Least damping of second sound in a gray Debye phonon gas

PREMISES AND CONVENTIONS

I take an unbounded crystal with phonon frequencies vq, one speed v for all branches, and a small disturbance about a uniform temperature T₀. The disturbance varies along x and is symmetric about that axis; μ is the cosine of the angle between the wavevector q and x.

Two kinds of collision act, each with a relaxation time independent of q (the gray assumption):

• Normal collisions, time τ_N, conserve energy and crystal momentum. They drive the occupation f towards a drifting Planck distribution.
• Resistive collisions, time τ_R, conserve energy alone. They drive f towards a Planck distribution at rest.

The kinetic equation is

∂f/∂t + vμ ∂f/∂x = −(f − f_N)/τ_N − (f − f_R)/τ_R.

I look for free waves with real wavenumber k > 0, proportional to exp(ikx + st), and write s = −Γ ± iω. Γ is then the decay rate of the amplitude in time, and ω is the angular frequency. I want the regime τ_N ≪ τ_R, so my small parameter is ε = √(τ_N/τ_R).

STEP 1. REDUCE TO AN ENERGY EQUATION

Multiply the deviation δf by the phonon energy ħvq, integrate over q with weight q²/(4π²), and sum over branches. Call the result e(μ). It is the energy density per unit μ, with the moments

E = ∫e dμ,  p = ∫μ e dμ,  μ from −1 to 1.

E is the excess energy density and vp is the heat flux. Since a phonon's momentum along x is ħqμ = (ħvq)μ/v, the momentum density is p/v.

For a drift velocity u along x, the Planck argument is ħvq(1 − μu/v)/(k_B T). To first order in u this is the same as replacing T by T(1 + μu/v). With C the heat capacity per volume, the drifting distribution therefore contributes

e_N = (C/2)(δT_N + T₀μu/v).

Energy conservation requires ∫e_N dμ = E, so CδT_N = E. Momentum conservation requires ∫μe_N dμ = p, so CT₀u/(3v) = p. Hence

e_N = E/2 + (3/2)μp.

The resistive target has no drift and the same energy, so e_R = E/2. With κ = vk the kinetic equation becomes

(s + iκμ)e = −(e − e_N)/τ_N − (e − e_R)/τ_R.  (1)

STEP 2. TAKE THE TWO SLOW MOMENTS

Split e into its first two angular parts and a remainder:

e = E/2 + (3/2)μp + h,  ∫h dμ = ∫μh dμ = 0.

Integrating (1) over μ gives energy conservation:

sE + iκp = 0.  (2)

Multiplying (1) by μ and integrating leaves the resistive term alone on the right. I use μ² = 1/3 + (2/3)P₂, where P₂ = (3μ² − 1)/2, and get

sp + iκ[E/3 + (2/3)∫P₂h dμ] = −p/τ_R.  (3)

STEP 3. ELIMINATE THE REMAINDER

Let 1/τ = 1/τ_N + 1/τ_R. Project (1) onto the functions orthogonal to 1 and μ. The term μE/2 drops out. The term (3/2)μ²p = p/2 + pP₂ leaves pP₂. So

(s + 1/τ + iκA)h = −iκp P₂,

where A means "multiply by μ, then project". Because |μ| ≤ 1 and a projection does not increase the norm, ‖A‖ ≤ 1.

Since ∫P₂² dμ = 2/5, I define

G = (5/2)∫P₂ (s + 1/τ + iκA)⁻¹P₂ dμ,

so that ∫P₂h dμ = −(2/5)iκGp. Equation (3) becomes

(s + 1/τ_R + (4/15)κ²G)p + iκE/3 = 0.

From (2), p = isE/κ. Insert this and set K = κ/√3 = ck, with c = v/√3:

s² + s[1/τ_R + (4/5)K²G] + K² = 0.  (4)

No approximation has been made between (1) and (4). With G and 1/τ_R set to zero, (4) gives s = ±iK: an undamped temperature wave with speed v/√3.

STEP 4. EXPAND FOR FREQUENT NORMAL COLLISIONS

I set K = x/√(τ_N τ_R) and keep x in a fixed closed interval of positive values while ε → 0. Then

Kτ_N = xε,  1/(Kτ_R) = ε/x.

With z = s/K and |z| ≤ 2, factor out 1/τ_N:

s + 1/τ + iκA = (1/τ_N)(1 + B),
‖B‖ ≤ η = 2xε + ε² + √3 xε.

Once η < 1, the geometric series for (1 + B)⁻¹ gives |G/τ_N − 1| ≤ η/(1 − η). So G = τ_N[1 + O(ε)], and (4) reads

z² + gz + 1 = 0,  g = ε(1/x + 4x/5) + O(ε²).

Here g is an analytic function of z and tends to zero uniformly, so by Rouché's theorem there is one root near i and one near −i for small ε. For the first, rearranging gives

z − i = −gz/(z + i).

The right side is O(ε), so z = i + O(ε) and z/(z + i) = 1/2 + O(ε). Therefore

z = i − g/2 + O(ε²).

The root near −i is the complex conjugate. The leading part of g is real, so ω = K[1 + O(ε²)], and I may replace K by ω in the leading damping:

Γ = 1/(2τ_R) + (2/5)ω²τ_N.  (5)

The first term is the loss of drift momentum to resistive collisions. The second comes from h, the angular distortion that normal collisions relax in a finite time.

STEP 5. MINIMISE THE DAMPING PER CYCLE

Over one period 2π/ω the amplitude falls by the factor exp(−Λ), with Λ = 2πΓ/ω. From (5),

Γ/ω = 1/(2ωτ_R) + (2/5)ωτ_N = ε[1/(2x) + 2x/5].

Completing the square,

1/(2x) + 2x/5 = 2/√5 + (1/(2x))(1 − 2x/√5)².

The square vanishes at x = √5/2 and is positive for every other x > 0. The minimum of the leading expression is therefore at

ω* = √(5/(4τ_N τ_R)),  (6)

with

(Γ/ω)* = (2/√5)√(τ_N/τ_R),  Λ* = (4π/√5)√(τ_N/τ_R).  (7)

The remainder in Γ/ω is O(ε²), uniformly on the chosen interval, while the expression being minimised is of order ε. If the interval contains √5/2 in its interior, the minimiser of the full Γ/ω on it thus tends to √5/2 as ε → 0.

At ω* the two terms of (5) are equal, each being 1/(2τ_R). So Γ* = 1/τ_R: at the optimum the wave amplitude decays at the resistive rate itself. The optimal frequency depends on the product of the two times, the least damping per cycle on their ratio.

NUMERICAL ILLUSTRATION

I take a model isotopically enriched semiconductor crystal at 10 K. Its parameters at this temperature are assumed: v = 6000 m/s, τ_N = 10 ns and τ_R = 4000 ns. The numbers below belong to this model.

The small parameter is ε = 0.0500. Equation (6) gives

ω* = 5.59 × 10⁶ rad/s,
ω*/(2π) = 8.90 × 10⁵ Hz.

The wave speed is c = 3460 m/s, so the wavelength 2πc/ω* is 3.89 mm. From (7), (Γ/ω)* = 0.04472 and Λ* = 0.281. After one cycle the amplitude is 0.755 of its initial value.

The total Γ/ω is least at ω*, where the falling resistive term and the rising normal-collision term cross. The curves show (5) divided by ω and its two terms separately, with τ_N = 10 ns and τ_R = 4000 ns held fixed.

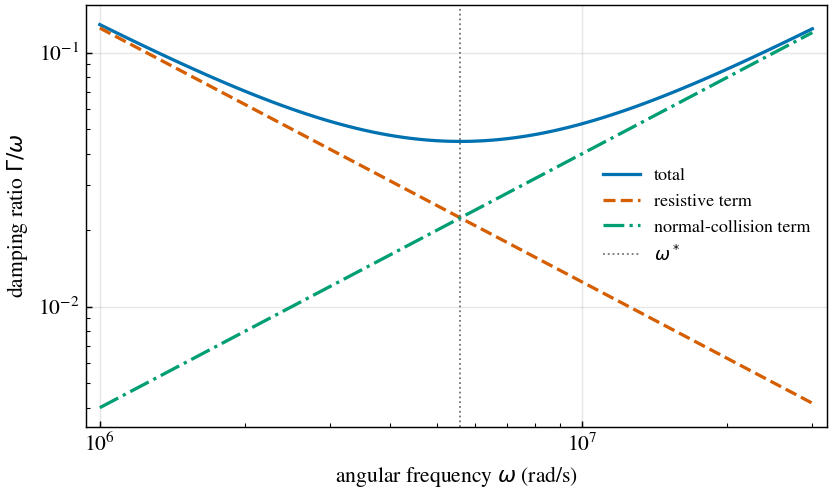

To check the expansion at this finite ε, I solve (1) directly. With a = s + 1/τ,

e = [E/(2τ) + 3μp/(2τ_N)]/(a + iκμ).

Put p = isE/κ and require ∫e dμ = E. For Re a > 0 the integral of 1/(a + iκμ) is 2Φ, with Φ = (1/κ) arctan(κ/a), and the integral of μ/(a + iκμ) is 2(1 − aΦ)/(iκ). The condition is

1 = Φ/τ + 3s(1 − aΦ)/(κ²τ_N).

At the wavenumber k = ω*/c, its root near iω* gives Γ/ω = 0.04464. The leading-order value differs from this by 0.17 percent.